Ballistic deficit to second order

Student: My silicon pixel collects its charge in 20 ns, and the CR-RC shaper has τ = 50 ns. All the charge arrives. Why should the peak be lower than for an instantaneous pulse?

Lecturer: Because the charge elements start their responses at different times, so their maxima do not coincide. Let h(t) be the shaper output for a charge delivered at t = 0, which is a step after an ideal charge integrator. Normalise h to unit peak, at time t_p. Take a rectangular current of duration T starting at t = 0, with the same total charge. For a linear, time-invariant shaper the output is

v(t) = (1/T) ∫ h(s) ds, from s = t − T to s = t.

The ballistic deficit is D = 1 − max v.

Student: Why rectangular?

Lecturer: It is the assumed model of the sensor. The charge q starts at one electrode of a planar gap d, and one carrier type crosses at constant velocity u in a uniform weighting field 1/d. By the Shockley–Ramo theorem the current is qu/d for a time T = d/u.

Student: Spreading the charge over T delays it by T/2 on average. I expect a loss proportional to T.

Lecturer: The delay moves the peak, and you measure the peak wherever it falls. Put the centre of the averaging window at t_p + δ, so t = t_p + δ + T/2. Suppose h has four continuous derivatives near t_p, a single highest maximum there, and h''(t_p) < 0. Write k = |h''(t_p)| and m = h'''(t_p). Averaging the Taylor series over the window gives

v = 1 − kδ²/2 − kT²/24 + mδ³/6 + mδT²/24 + terms of fourth order in δ and T.

The terms linear in the distance from t_p have dropped out because h'(t_p) = 0.

Student: But you still have to choose δ. An asymmetric peak could use it to win something back at order T².

Lecturer: Set the derivative with respect to δ to zero. The leading balance is kδ = mT²/24, so δ is of order T². Its effect on the height, through kδ²/2 and mδT²/24, is of order T⁴. Hence

D = T² |h''(t_p)| / 24 + O(T⁴).

Student: That is an expansion. Show me a case where nothing is dropped.

Lecturer: Use two state variables, one for each buffered stage, with equal time constants. For an input current i(t) carrying total charge q,

dp/dt = −p/τ + i/q
dr/dt = (p − r)/τ.

An instantaneous charge gives p = exp(−t/τ) and r = (t/τ) exp(−t/τ). The maximum of r is 1/e at t = τ, so with x = t/τ

h = x exp(1 − x), for x ≥ 0.

Student: Why not one state? That would be smaller still.

Lecturer: Then h = exp(−x), which jumps to its maximum at x = 0 and has no flat top. The output rises until the current stops and then decays, so its peak is (1 − exp(−T/τ))/(T/τ). The deficit starts as T/(2τ). That is your linear loss, and it appears because the condition h'(t_p) = 0 fails. Within this chain of equal stages, two is the smallest number that meets the premises.

Student: Fine, two states. Now solve it.

Lecturer: Let b = T/(2τ), and let y be the centre of the window in units of τ. While the current flows, v is the integral of a positive function and rises. After it stops, y ≥ b and the integral gives

v = exp(1 − y) [(1 + y) sinh b − b cosh b] / b
dv/dy = exp(1 − y) [b cosh b − y sinh b] / b.

The bracket in the derivative changes sign once, from plus to minus, at y = b coth b. This exceeds b, so the peak does come after the current has stopped. Inserting it gives the closed form

max v = (sinh b / b) exp(1 − b coth b).

Student: And where is T²/24 in that?

Lecturer: Expand the logarithm: ln(sinh b / b) = b²/6 − b⁴/180 + … and 1 − b coth b = −b²/3 + b⁴/45 − … . Their sum is −b²/6 + b⁴/60 − … . Exponentiating,

D = b²/6 − 11b⁴/360 + … = T²/(24τ²) − … .

The general formula agrees: h'' = (x − 2) exp(1 − x)/τ², which is −1/τ² at the peak.

Student: Does the peak shift agree too?

Lecturer: Yes. At the peak τ³h''' = 2, so the general balance gives δ/τ = T²/(12τ²) = b²/3. The closed form gives δ/τ = b coth b − 1 = b²/3 − … .

Student: Numbers, please.

Lecturer: For T = 20 ns and τ = 50 ns, b = 0.200. The closed form gives D = 0.6618 %, and the second-order formula gives 0.6667 %. For an assumed charge of 10000 electrons, a calibration with instantaneous charge would read the peak low by 66.2 electrons. Here is the same model for other durations at the same τ:

T = 10 ns: closed form 0.1664 %, second order 0.1667 %
T = 20 ns: closed form 0.6618 %, second order 0.6667 %
T = 50 ns: closed form 3.984 %, second order 4.167 %
T = 100 ns: closed form 14.07 %, second order 16.67 %

Student: The second-order value is too high in every row. Four rows prove nothing.

Lecturer: Then prove it for every b > 0. The derivative of ln(max v) with respect to b is b/sinh²b − 1/b. Since (2n + 1)! ≥ 6ⁿ n!, comparing power series gives sinh b / b ≤ exp(b²/6). Therefore b²/sinh²b ≥ exp(−b²/3) ≥ 1 − b²/3, and the derivative is at least −b/3. Integrating from zero,

max v ≥ exp(−b²/6) ≥ 1 − b²/6.

So for this shaper and a rectangular current, T²/(24τ²) is an upper bound on the deficit for any T.

T is varied in the plot at fixed τ = 50 ns, with the peak deficit D drawn from the closed form and from the second-order formula. The two curves nearly coincide for short currents. As T grows, the second-order curve rises further and further above the closed form.

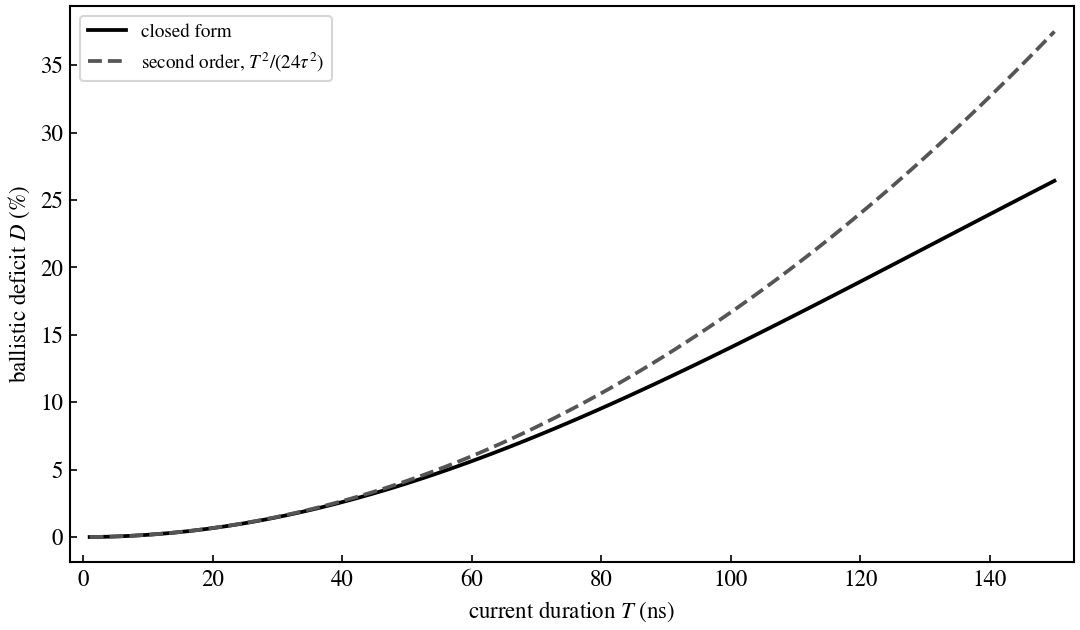

Student: My readout has no peak finder. It samples at t = τ after the current starts. Do I get the same bound?

Lecturer: No. Your window is centred at y = 1 − b, so δ = −T/2. Now kδ²/2 is T²/(8τ²), which is of the same order as the averaging loss T²/(24τ²). Together they make T²/(6τ²), four times the peak-height result. For T ≤ τ the integral gives the loss in closed form:

D_fixed = 1 − [(1 − b) exp(2b) − 1] / b.

With your values this is 3.27 %, while T²/(6τ²) gives 2.67 %. The leading term is now below the closed form, because the off-centre window leaves a cubic term, +2b³/3, in the loss.

Student: So the factor 1/24 belongs to the maximum of the output, and a fixed sampling time adds the cost of missing that maximum.

Lecturer: Yes, and in both cases the charge is complete. Each charge element contributes the same area to the output, so ∫ v dt = ∫ h dt. The pulse has a lower peak and an unchanged area.